SOLUTION KEY: TEMPERATURE OF MAXIMUM SiC YIELD WITH SiCl₄ AND SiCl₂ AS COMPETING HALIDES

PROBLEM

A SiC film is in equilibrium with a gas that contains HCl, H₂, CH₄, SiCl₄ and SiCl₂. The partial pressures of HCl, H₂ and CH₄ are held constant while the temperature T is changed.

(a) Show by differentiation that the residual silicon pressure is stationary when Σ pᵢHᵢ = 0, and find the temperature of maximum yield.
(b) Derive the same results by an inequality, without differentiating the silicon pressure.
(c) State what each route assumes.
(d) Evaluate the optimum for a model system, and find how it moves when the HCl pressure is doubled.

CONVENTIONS AND COMMON PREMISES

The two halides form from the film by

(1) SiC(s) + 4 HCl → SiCl₄ + CH₄
(2) SiC(s) + 2 HCl + H₂ → SiCl₂ + CH₄

Index 1 denotes SiCl₄ and index 2 denotes SiCl₂. Hᵢ and Sᵢ are the standard enthalpy and entropy of reaction i as written, per mole of halide formed. The standard pressure is p°, and the gases are ideal. SiC is the single condensed phase and has activity 1. The reduced pressures of the held gases are

x = p(HCl)/p°, h = p(H₂)/p°, c = p(CH₄)/p°.

Held constant are these partial pressures, not the chemical potentials. The chemical potential μ = μ°(T) + RT ln(p/p°) of each held gas therefore changes with T.

Each halide molecule carries one Si atom, so the residual silicon pressure is

P = p₁ + p₂.

The yield follows from a silicon balance. Per mole of H₂ in the exit gas, P/p(H₂) moles of silicon leave as halides. Let the feed bring N₀ moles of silicon per mole of exit H₂, and define P₀ = N₀ p(H₂). In the steady state, silicon that does not leave with the gas is in the film, so the deposited fraction of the silicon fed is

η = 1 − P/P₀.

P₀ is held constant as T changes. The yield then has its maximum where P has its minimum. The film grows if P < P₀ at that point.

The signs taken for the enthalpies are H₁ < 0 < H₂, so |H₁| = −H₁.

(a) FIRST ROUTE: DIFFERENTIATION [8 marks]

Step A1. Pressures of the halides.
The laws of mass action for reactions (1) and (2) give

p₁ = p° K₁ x⁴/c
p₂ = p° K₂ x² h/c.

Since x, h and c are constant, all temperature dependence lies in the equilibrium constants K₁ and K₂.

Step A2. Stationary condition.
The van 't Hoff equation is

d ln Kᵢ/dT = Hᵢ/(RT²).

The constant factors drop out of the logarithmic derivative of pᵢ, so

dpᵢ/dT = pᵢHᵢ/(RT²).

Summation over the silicon species gives

dP/dT = (1/RT²) Σ pᵢHᵢ.

The factor 1/RT² is positive at finite T. Hence P is stationary exactly when

Σ pᵢHᵢ = 0.

The sum may run over any number of gas species with one Si atom each, provided each Hᵢ belongs to the formation of one mole of that species from SiC and the held gases, with CH₄ as the other product where carbon is released. Step A2 does not require Hᵢ to be independent of T.

Step A3. Explicit pressures for constant enthalpies.
Let H₁ and H₂ now be independent of T. Integration of the van 't Hoff equation gives

pᵢ = Aᵢ exp(−Hᵢ/RT),

where Aᵢ is independent of T. With ln Kᵢ = Sᵢ/R − Hᵢ/(RT), the prefactors are

A₁ = p° exp(S₁/R) x⁴/c
A₂ = p° exp(S₂/R) x² h/c.

Step A4. Sign of the slope.
For two species the derivative can be written

dP/dT = (p₁|H₁|/RT²) (Q − 1),

with

Q = p₂H₂/(p₁|H₁|) = B exp[−(H₂ − H₁)/RT]
B = A₂H₂/(A₁|H₁|).

Because H₂ − H₁ > 0, Q rises steadily with T, from 0 as T → 0 towards B as T → ∞. Two cases follow.

If B > 1, Q passes through 1 at one temperature T*. Below T* the slope of P is negative, and above T* it is positive. P therefore has its least value at T*, and η has its greatest value there.

If B ≤ 1, Q stays below 1 at every finite T. P then falls and η rises with T throughout, and there is no maximum at a finite temperature.

Step A5. The optimum temperature.
For B > 1, set Q = 1 and take the logarithm:

(H₂ − H₁)/(RT*) = ln B.

Hence

T* = (H₂ − H₁) / ( R ln[A₂H₂/(A₁|H₁|)] ).

The condition B > 1 is the condition that this logarithm is positive.

(b) SECOND ROUTE: WEIGHTED MEANS [8 marks]

Step B1. Pressures from chemical potentials.
Equilibrium of reaction (1) requires

μ(SiC) + 4 μ(HCl) = μ(SiCl₄) + μ(CH₄),

and equilibrium of reaction (2) requires

μ(SiC) + 2 μ(HCl) + μ(H₂) = μ(SiCl₂) + μ(CH₄).

Insert μ = μ° + RT ln(p/p°) for each gas and μ = μ° for the solid. With the standard reaction Gibbs energy Hᵢ − TSᵢ, where Hᵢ and Sᵢ are constant, this gives

RT ln(p₁c/(p°x⁴)) = −H₁ + TS₁
RT ln(p₂c/(p°x²h)) = −H₂ + TS₂.

Define y = 1/(RT). Solving for the pressures gives

pᵢ(y) = Aᵢ exp(−Hᵢy),

with the prefactors A₁ = p° exp(S₁/R) x⁴/c and A₂ = p° exp(S₂/R) x² h/c.

Step B2. A lower bound on P.
Choose any reference temperature T₀, with y₀ = 1/(RT₀). Define the weights

wᵢ = pᵢ(y₀)/P(y₀).

They are positive and add up to 1. The weighted inequality of arithmetic and geometric means states that for positive numbers zᵢ

Σ wᵢzᵢ ≥ Π zᵢ^wᵢ,

with equality if and only if all zᵢ are equal. Take

zᵢ = pᵢ(y)/wᵢ = P(y₀) exp[−Hᵢ(y − y₀)].

The left side of the inequality is then P(y), and the product on the right can be collected into one exponential:

P(y) ≥ P(y₀) exp[−H̄(y − y₀)], with H̄ = Σ wᵢHᵢ.

This bound holds for any number of species with constant Hᵢ.

Step B3. The bound gives the stationary condition.
Suppose H̄ = 0. The exponential equals 1, so P(y) ≥ P(y₀) for every y > 0. The smooth function P has a minimum at the interior point y₀ and is stationary there.

Suppose H̄ ≠ 0. Move y to the side of y₀ on which −H̄(y − y₀) is positive. Since exp(z) ≥ 1 + z,

P(y) − P(y₀) ≥ P(y₀) |H̄| |y − y₀|.

The change of P is at least of first order in y − y₀, so P is not stationary at y₀.

Therefore P is stationary at T₀ if and only if H̄ = 0. Multiplication by P(y₀) turns this into Σ pᵢHᵢ = 0.

Step B4. Weights for two halides.
The weights at the optimum satisfy

w₁ + w₂ = 1 and w₁H₁ + w₂H₂ = 0.

Their solution is

w₁ = H₂/(H₂ − H₁)
w₂ = |H₁|/(H₂ − H₁).

Both are positive because H₁ < 0 < H₂. With these weights, w₁ times reaction (1) plus w₂ times reaction (2) is a combined reaction of zero enthalpy.

Step B5. The optimum temperature.
The weights are the shares of the two halides in P, so at the optimum

p₂/p₁ = w₂/w₁ = |H₁|/H₂.

Insert the pressures from step B1:

(A₂/A₁) exp[−(H₂ − H₁)y*] = |H₁|/H₂.

Solving for y* gives

y* = ln[A₂H₂/(A₁|H₁|)] / (H₂ − H₁).

A finite positive temperature requires y* > 0, hence a positive logarithm. With T* = 1/(Ry*),

T* = (H₂ − H₁) / ( R ln[A₂H₂/(A₁|H₁|)] ).

Equality in step B2 needs exp[−H₁(y − y*)] = exp[−H₂(y − y*)]. Since H₁ ≠ H₂, this holds at y = y* alone. P is therefore greater than P(T*) at every other temperature, and the maximum of the yield is unique.

Step B6. The least residual pressure.
At T* the ratios p₁/w₁ and p₂/w₂ both equal P(T*). Their weighted geometric mean therefore also equals P(T*). In this mean the exponentials cancel because w₁H₁ + w₂H₂ = 0, which leaves

P(T*) = (A₁/w₁)^w₁ (A₂/w₂)^w₂.

(c) WHAT EACH ROUTE ASSUMES [4 marks]

Both routes assume:
– ideal gases in equilibrium with SiC of activity 1;
– constant partial pressures of HCl, H₂ and CH₄;
– one Si atom in each silicon species of the gas;
– a constant P₀ and a steady-state silicon balance, for the step from pressure to yield;
– two silicon species with constant enthalpies H₁ < 0 < H₂, and B > 1, for the formula for T*.

The first route assumes the van 't Hoff equation. Its stationary condition also covers enthalpies that vary with T. Constant enthalpies enter at step A3, and the proof that the stationary point is a minimum rests on them.

The second route assumes constant Hᵢ and Sᵢ from step B1 onwards. It uses equality of chemical potentials and the inequality of weighted means. It does not use the derivative of P, and it gives the least pressure in closed form.

(d) MODEL SYSTEM [6 marks]

Data. The standard pressure is p° = 100 kPa. The held pressures are 2 kPa of HCl, 100 kPa of H₂ and 100 Pa of CH₄. The feed corresponds to P₀ = 100 Pa.

The reaction data are assumed parameters of the model:

H₁ = −280 kJ/mol, S₁ = −240 J/(mol K)
H₂ = 20 kJ/mol, S₂ = −50 J/(mol K)

The numbers below are results of this model and not measured properties of the Si–C–H–Cl system.

Prefactors and logarithm.
A₁ = 4.66 × 10⁻¹² Pa
A₂ = 97.8 Pa
ln B = 28.04

The logarithm is positive, so a maximum exists.

Optimum temperature.
T* = 1287 K

Pressures and yield at T*.
p(SiCl₄) = 1.08 Pa
p(SiCl₂) = 15.1 Pa
P(T*) = 16.2 Pa
η(T*) = 83.8 %

The ratio p(SiCl₂)/p(SiCl₄) is 14, equal to |H₁|/H₂. SiCl₂ is thus the more abundant halide at the optimum, because its reaction enthalpy has the smaller magnitude.

Check on both sides of the optimum.
At 1150 K: P = 36.4 Pa, η = 63.6 %
At 1450 K: P = 18.7 Pa, η = 81.3 %

Both yields are below η(T*). At the lower temperature p(SiCl₄) exceeds its value at T*, because H₁ < 0. At the higher temperature p(SiCl₂) exceeds its value at T*, because H₂ > 0.

The plot below shows both halide pressures and their sum P against temperature, with HCl held at 2 kPa, H₂ at 100 kPa and CH₄ at 100 Pa. The minimum of P lies above the temperature at which the two halide curves cross, at the point where the fall of p(SiCl₄) balances the rise of p(SiCl₂). P climbs steeply on the cold side of T* and only slowly on the hot side.

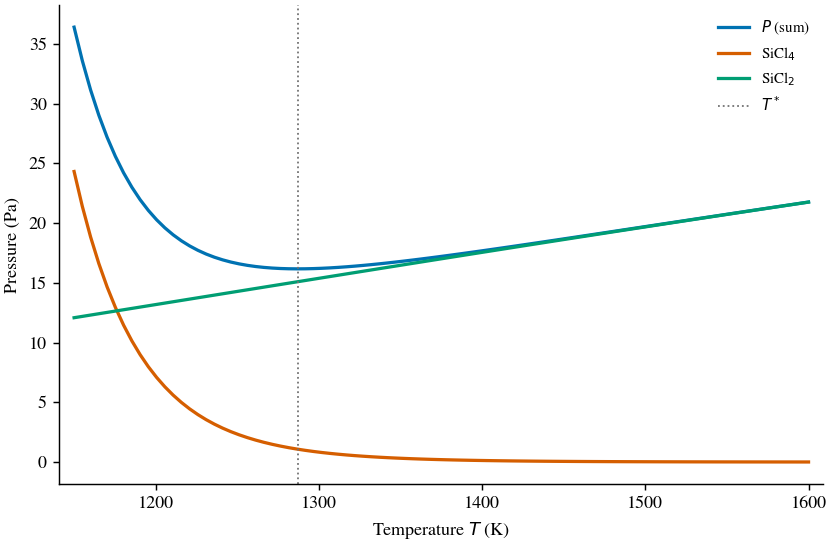

Effect of the held gases.
The prefactors give

A₂/A₁ = exp[(S₂ − S₁)/R] h/x².

The CH₄ pressure cancels, so T* does not depend on it. Both Aᵢ are proportional to 1/c, and w₁ + w₂ = 1, so P(T*) is inversely proportional to the CH₄ pressure. More CH₄ raises the maximum yield without moving its temperature.

Doubling the HCl pressure multiplies A₂/A₁ by 1/4. The new optimum T′ obeys

1/T′ = 1/T* − 2R ln 2/(H₂ − H₁).

It also multiplies A₁ by 16 and A₂ by 4. By step B6 the least pressure is multiplied by

16^w₁ · 4^w₂ = 2^(2 + 2w₁).

For the model this gives

T′ = 1354 K
P(T′) = 70.9 Pa
η(T′) = 29.1 %

More HCl therefore moves the optimum to a higher temperature and lowers the yield attainable there.